# Classical hindered rotor in a cosine potential

## Model and conventions

A rigid top turns about a fixed axis against the rest of a molecule. The torsion angle $\phi$ runs over one full turn, from $0$ to $2\pi$, and $p$ is the angular momentum conjugate to it. The energy of the torsion is

$$H=\frac{p^2}{2\mathcal I}+V(\phi),\qquad V(\phi)=\frac{V_0}{2}\,(1-\cos n\phi).$$

The premises are:

- The reduced moment of inertia $\mathcal I$ does not depend on $\phi$.
- The torsion is separable from overall rotation and from the other vibrations, so its partition function $q$ is one factor of the molecular partition function.
- The torsion is in thermal equilibrium at temperature $T$ and obeys classical statistics. Problem 9 replaces the classical statistics by quantum statistics.

The barrier height is $V_0>0$, and energies are counted from the bottom of the potential. The integer $n$ is the number of wells in one turn. The symmetry number $\sigma$ is the number of indistinguishable positions of the top in one turn. Boltzmann's constant is $k$. The energy $U$, entropy $S$ and heat capacity $C_v$ refer to one torsion. The potential and $\mathcal I$ are independent of the gas volume, so $C_v=dU/dT$.

The barrier enters through

$$y=\frac{V_0}{2kT}.$$

The barrier in units of $kT$ is therefore $2y$, and low temperature means large $y$. The modified Bessel functions are defined for integer $m$ by

$$I_m(y)=\frac1\pi\int_0^\pi e^{y\cos\theta}\cos m\theta\,d\theta .$$

A subscript marks a Bessel function, and the script letter $\mathcal I$ marks the moment of inertia. The ratio $r(y)=I_1(y)/I_0(y)$ appears throughout.

## Problem 1: the free rotor

Set $V_0=0$. Find the partition function, the energy and the heat capacity.

**Solution.** The classical partition function is the phase-space integral of the Boltzmann factor, divided by $h$ for one degree of freedom and by $\sigma$ for the indistinguishable positions:

$$q_\text{free}=\frac{1}{\sigma h}\int_0^{2\pi}d\phi\int_{-\infty}^{\infty}dp\;e^{-p^2/2\mathcal I kT}.$$

The momentum integral is Gaussian and equals $\sqrt{2\pi\mathcal I kT}$. The angle integral gives $2\pi$. With $\hbar=h/2\pi$,

$$q_\text{free}=\frac{\sqrt{2\pi\mathcal I kT}}{\sigma\hbar}.$$

The temperature enters as $T^{1/2}$. The relation $U=kT^2\,d\ln q/dT$ then gives $U=kT/2$, and differentiation gives $C_v=k/2$. This is the kinetic part of the energy, and it stays the same when a potential is added, because the momentum integral does not contain $V$.

## Problem 2: the partition function with a barrier

Show that the barrier multiplies $q_\text{free}$ by a factor that depends on $y$ alone, and find this factor.

**Solution.** The Boltzmann factor is a product of a momentum part and an angle part. The momentum part is that of Problem 1. The angle integral changes from $2\pi$ to the integral of $e^{-V/kT}$, so

$$\frac{q}{q_\text{free}}=\frac1{2\pi}\int_0^{2\pi}e^{-y(1-\cos n\phi)}\,d\phi .$$

Substitute $\theta=n\phi$. The new variable covers $n$ periods of the cosine, each period contributes equally, and $d\phi=d\theta/n$ cancels the factor $n$. The average over one turn is thus the average over one period. The cosine is even, so half a period suffices:

$$\frac{q}{q_\text{free}}=e^{-y}\,\frac1\pi\int_0^\pi e^{y\cos\theta}\,d\theta .$$

The integral is the definition of $I_0$, and the result is

$$\boxed{q=q_\text{free}\,e^{-y}I_0(y)}$$

The integrand $e^{-y(1-\cos\theta)}$ is at most 1, and below 1 away from the minima. Hence $q<q_\text{free}$ for every $y>0$: a barrier reduces the accessible phase space. At $y=0$ the factor is 1 and the free rotor returns.

## Problem 3: the energy

Find $U$ and identify its kinetic and potential parts.

**Solution.** The logarithm of the partition function is

$$\ln q=\tfrac12\ln T-y+\ln I_0(y)+\text{const}.$$

Differentiating the definition of $I_0$ under the integral brings down a factor $\cos\theta$, so $I_0'=I_1$ and $d\ln I_0/dy=r$. Since $y$ is proportional to $1/T$, $dy/dT=-y/T$. Therefore

$$U=kT^2\frac{d\ln q}{dT}=\frac{kT}{2}+kT\,y\,(1-r).$$

With $kTy=V_0/2$ this becomes

$$\boxed{U=\frac{kT}{2}+\frac{V_0}{2}\left[1-\frac{I_1(y)}{I_0(y)}\right]}$$

The first term is the kinetic energy of Problem 1. The second is the mean potential energy. To see this directly, write the mean of $\cos n\phi$ with the Boltzmann weight:

$$\langle\cos n\phi\rangle=\frac{\int_0^\pi\cos\theta\,e^{y\cos\theta}d\theta}{\int_0^\pi e^{y\cos\theta}d\theta}=r(y).$$

Inserting this mean in $V$ reproduces the second term. The ratio $r$ thus measures how strongly the top is aligned with its wells: it is 0 for a uniform distribution of angles and 1 for a top at rest in a minimum.

## Problem 4: the heat capacity

Differentiate $U$, and show that the barrier raises the heat capacity above $k/2$ at every finite temperature.

**Solution.** The chain rule with $dy/dT=-y/T$ gives

$$C_v=\frac k2-\frac{V_0}{2}\,r'(y)\,\frac{dy}{dT}=\frac k2+k\,y^2\,r'(y).$$

The derivative $r'$ needs $I_1'$. Differentiating the definition of $I_1$ gives an average of $\cos^2\theta=1-\sin^2\theta$:

$$I_1'=I_0-\frac1\pi\int_0^\pi\sin^2\theta\,e^{y\cos\theta}\,d\theta .$$

Integrate the last term by parts, using $\sin\theta\,e^{y\cos\theta}=-\frac1y\frac{d}{d\theta}e^{y\cos\theta}$. The boundary terms vanish because $\sin\theta$ is zero at both ends, and what remains is $I_1/y$. Hence $I_1'=I_0-I_1/y$. The quotient rule now gives

$$r'=\frac{I_1'}{I_0}-\frac{I_1I_0'}{I_0^2}=1-\frac ry-r^2 .$$

The heat capacity is

$$\boxed{\frac{C_v}{k}=\frac12+y^2\left[1-\frac{I_1}{y\,I_0}-\left(\frac{I_1}{I_0}\right)^2\right]}$$

The bracket has a statistical meaning. The same quotient rule, before the integration by parts, reads $r'=\langle\cos^2\theta\rangle-\langle\cos\theta\rangle^2$. This is the variance of $\cos\theta$, which is positive because $\cos\theta$ is not constant. So $C_v>k/2$ for every finite $y>0$.

## Problem 5: the entropy lost to the barrier

Compare the entropy of the hindered rotor with that of a free rotor with the same $\mathcal I$, $\sigma$ and $T$.

**Solution.** The canonical entropy is $S=k\ln q+U/T$. Subtract the same expression for the free rotor. The kinetic terms cancel, and

$$\frac{S-S_\text{free}}{k}=\ln\!\left[e^{-y}I_0\right]+y(1-r)=\ln I_0(y)-y\,r(y).$$

At $y=0$ the difference is zero. Its derivative with respect to $y$ is $r-r-y\,r'=-y\,r'$, which is negative by Problem 4. The hindered rotor therefore has the lower entropy, and the deficit grows steadily as the temperature falls. The symmetry number has dropped out of the difference.

## Problem 6: the two temperature limits

Find the limits of $q$ and $C_v$ for high and for low temperature. Express the low-temperature $q$ through the frequency of small oscillations.

**Solution.** *High temperature, $y\to0$.* Expanding the exponential in the definitions gives $I_0\to1$ and $I_1\approx y/2$, so $r\approx y/2$ and $r'\to1/2$. Then $q\to q_\text{free}$ and

$$\frac{C_v}{k}\approx\frac12+\frac{y^2}{2}\to\frac12 .$$

*Low temperature, $y\to\infty$.* Substitute $\theta=u/\sqrt y$ in the barrier factor:

$$e^{-y}I_0(y)=\frac{1}{\pi\sqrt y}\int_0^{\pi\sqrt y}e^{-y[1-\cos(u/\sqrt y)]}\,du .$$

At fixed $u$ the integrand tends to $e^{-u^2/2}$. On the whole range it is bounded by $e^{-2u^2/\pi^2}$, since $1-\cos\theta\ge2\theta^2/\pi^2$ for $0\le\theta\le\pi$. By dominated convergence the integral tends to $\sqrt{\pi/2}$, and

$$e^{-y}I_0(y)\to\frac1{\sqrt{2\pi y}} .$$

Multiply by $q_\text{free}$ and insert $y=V_0/2kT$:

$$q\to\frac{\sqrt{2\pi\mathcal I kT}}{\sigma\hbar}\sqrt{\frac{kT}{\pi V_0}}=\frac{kT}{\sigma\hbar}\sqrt{\frac{2\mathcal I}{V_0}} .$$

Near a minimum the potential is $V\approx\frac14V_0n^2\phi^2$. The force constant is $V''(0)=n^2V_0/2$, and the angular frequency of small oscillations is

$$\omega=\sqrt{\frac{V''(0)}{\mathcal I}}=n\sqrt{\frac{V_0}{2\mathcal I}} .$$

Replacing the square root in $q$ by $n/\omega$ gives

$$\boxed{q\to\frac n\sigma\,\frac{kT}{\hbar\omega}}$$

Each of the $n$ wells contributes the classical oscillator value $kT/\hbar\omega$, and $\sigma$ removes the indistinguishable copies.

For the heat capacity, use the equation $r'=1-r/y-r^2$ of Problem 4. The standard large-$y$ expansions of $I_0$ and $I_1$ share the prefactor $e^y/\sqrt{2\pi y}$, so $r$ has an expansion $1+a/y+b/y^2+c/y^3+\dots$ Inserting it and comparing powers of $1/y$ gives

$$a=-\tfrac12,\qquad b=-\tfrac18,\qquad c=-\tfrac18 .$$

Then $y^2r'=-a-2b/y-3c/y^2-\dots$, and

$$\frac{C_v}{k}=1+\frac1{4y}+\frac3{8y^2}+\dots$$

The limit is $C_v=k$, the classical value for a harmonic oscillator. The first correction is positive, so $C_v$ leaves this limit upwards when the temperature rises from zero.

## Problem 7: the maximum of the heat capacity

Show that $C_v(T)$ has one maximum and no other stationary point at finite temperature. Locate it, and find where $C_v$ passes through $k$.

**Solution.** Let $g=y^2r'$ be the potential part of $C_v/k$, and let $s=yr$. Problem 4 gives $g=y^2-s-s^2$. Differentiation yields

$$y\,s'=s+g,\qquad y\,g'=2y^2-(1+2s)(s+g)=g+s-2sg .$$

In the last step $y^2$ was replaced by $g+s+s^2$.

*Existence.* By Problem 6, $g$ starts from 0 at $y=0$ and tends to $1/2$ from above at large $y$. A continuous function with these limits has a largest value at some finite $y$.

*Uniqueness.* At a stationary point $g(2s-1)=s$. Both $g$ and $s$ are positive, so $2s-1>0$ and

$$g=\frac{s}{2s-1}>\frac12 .$$

Differentiate $y\,g'$ once more and use $g'=0$:

$$y^2g''=(s+g)(1-2g)<0 .$$

Every stationary point is thus a strict maximum. Two maxima would need a minimum between them, which is excluded, so there is one.

The numerical root of $g+s-2sg=0$ is $y_\text{max}=$ 2.478. It corresponds to

$$\frac{kT_\text{max}}{V_0}=\frac1{2y_\text{max}}=0.202,\qquad \frac{C_{v,\text{max}}}{k}=1.180.$$

For $y>y_\text{max}$, $g$ falls towards $1/2$ and stays above it. For $y<y_\text{max}$, $g$ rises from 0 to its maximum and equals $1/2$ once, at $y_k=$ 1.334. With rising temperature $C_v$ therefore starts at $k$, climbs to the maximum, passes through $k$ at $kT/V_0=$ 0.375, and falls to $k/2$.

## Problem 8: the methyl group of propene

Propene gas is fed to a chamber for carbon-film deposition. Evaluate the classical torsional functions of its methyl group at 200 K, 400 K and 800 K.

**Solution.** A turn of the methyl group by one third exchanges three identical hydrogen atoms. For a rigid symmetric group this gives $\sigma=3$ and makes $n$ a multiple of 3; the model takes $n=3$. The cosine shape is a premise of the model. Two parameters are assumed: a barrier of $V_0/hc=$ 700 cm$^{-1}$ and a reduced moment $\mathcal I=$ 3 amu Å$^2$. The numbers below are results of this model.

The frequency of small oscillations follows from Problem 6. As a wavenumber it is

$$\frac{\omega}{2\pi c}=\frac{3}{2\pi c}\sqrt{\frac{V_0}{2\mathcal I}}=188\ \text{cm}^{-1},$$

where $c$ is the speed of light.

At 400 K the steps are as follows.

1. The barrier parameter is $y=V_0/2kT=$ 1.26.
2. The free rotor has $q_\text{free}=$ 4.16.
3. The barrier factor is $e^{-y}I_0(y)=$ 0.408, so $q=$ 1.70.
4. The alignment is $r=I_1/I_0=$ 0.531. The energy is $U/hc=$ 303 cm$^{-1}$.
5. The heat capacity is $C_v/k=$ 0.971.

The same formulas give all three temperatures:

| $T$ (K) | $y$ | $q$ | $kT/\hbar\omega$ | $U/hc$ (cm$^{-1}$) | $C_v/k$ | $(S_\text{free}-S)/k$ |
|---|---|---|---|---|---|---|
| 200 | 2.52 | 0.790 | 0.739 | 151 | 1.18 | 0.726 |
| 400 | 1.26 | 1.70 | 1.48 | 303 | 0.971 | 0.305 |
| 800 | 0.629 | 3.45 | 2.96 | 523 | 0.672 | 0.0922 |

Because $n=\sigma$, the low-temperature form of $q$ is $kT/\hbar\omega$. In all three rows it lies below the hindered-rotor value.

Problem 7 places the classical maximum of $C_v$ at $T_\text{max}=V_0/(2ky_\text{max})=$ 203 K. The heat capacity passes through $k$ at 377 K and decreases from there towards $k/2$.

## Problem 9: quantum check of the propene model

Keep the same $V_0$, $\mathcal I$, $n$ and $\sigma$, but sum over quantum levels. Compare $q$ and $C_v$ with the classical values.

**Solution.** The torsional wavefunctions are periodic in $\phi$, so use the basis $e^{im\phi}/\sqrt{2\pi}$ with integer $m$. The kinetic energy is diagonal, with elements $\hbar^2m^2/2\mathcal I$. The function $\cos3\phi$ connects $m$ with $m\pm3$, with matrix element $1/2$. Divide the Hamiltonian by $kT$ and set $b=\hbar^2/(2\mathcal I kT)$:

$$h_{mm'}=(b\,m^2+y)\,\delta_{mm'}-\frac y2\left(\delta_{m,m'+3}+\delta_{m,m'-3}\right).$$

The matrix $h$ is truncated at $|m|\le$ 40. The partition function is the sum over its levels, divided by the same $\sigma$ as before:

$$q_\text{qu}=\frac1\sigma\,\mathrm{tr}\,e^{-h}.$$

Its energy zero is again the bottom of the potential, so the zero-point energy is included. The heat capacity follows from the energy fluctuations of the canonical ensemble,

$$\frac{C_{v,\text{qu}}}{k}=\langle h^2\rangle-\langle h\rangle^2,\qquad \langle A\rangle=\frac{\mathrm{tr}(A\,e^{-h})}{\mathrm{tr}\,e^{-h}} .$$

| $T$ (K) | $q$ classical | $q$ quantum | $C_v/k$ classical | $C_v/k$ quantum |
|---|---|---|---|---|
| 200 | 0.790 | 0.747 | 1.18 | 1.04 |
| 400 | 1.70 | 1.68 | 0.971 | 0.930 |
| 800 | 3.45 | 3.44 | 0.672 | 0.664 |

At all three temperatures the classical formulas give the larger $q$ and the larger $C_v$. The difference in $C_v/k$ shrinks from 0.14 at 200 K to 0.0076 at 800 K. For this model of the propene methyl group, the classical heat capacity is thus closest to the quantum result at the highest of the three temperatures.

The classical and the quantum heat capacity of the propene model are plotted together against temperature, with $V_0/hc=$ 700 cm$^{-1}$, $\mathcal I=$ 3 amu Å$^2$ and $n=3$ held fixed. The two curves draw together at high temperature. On the cold side the classical curve stays above $k$, while the quantum curve passes through a maximum and then drops far below $k$.

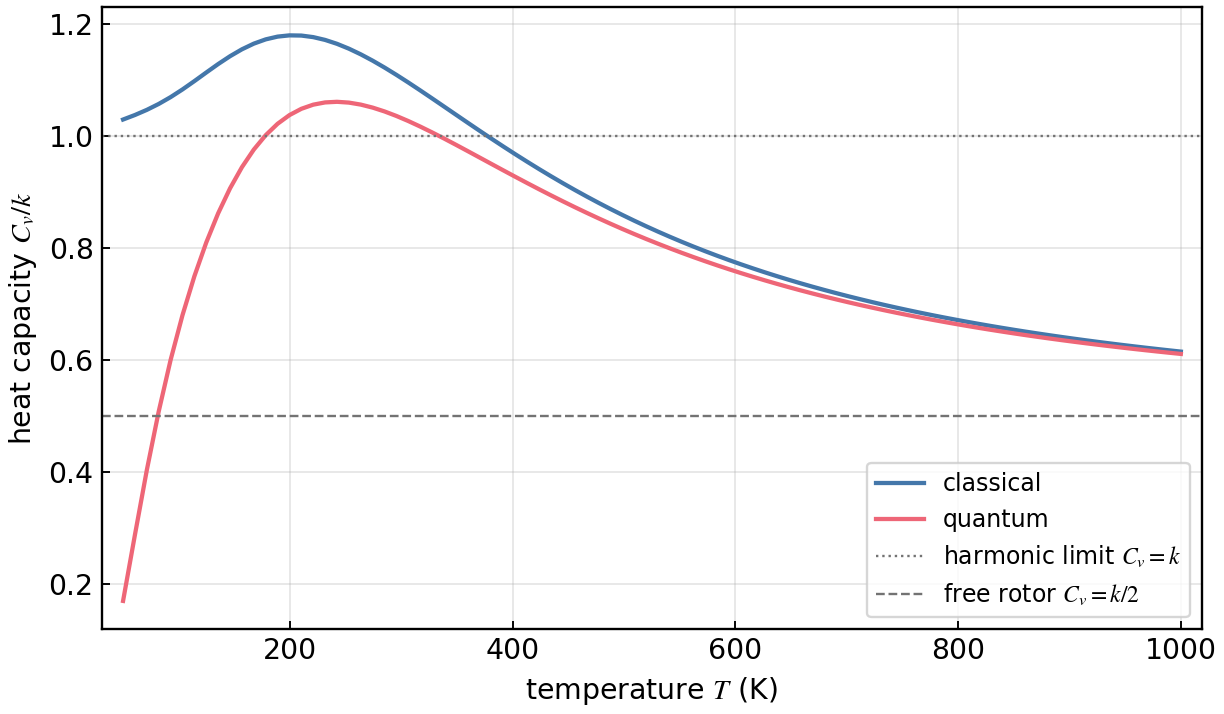

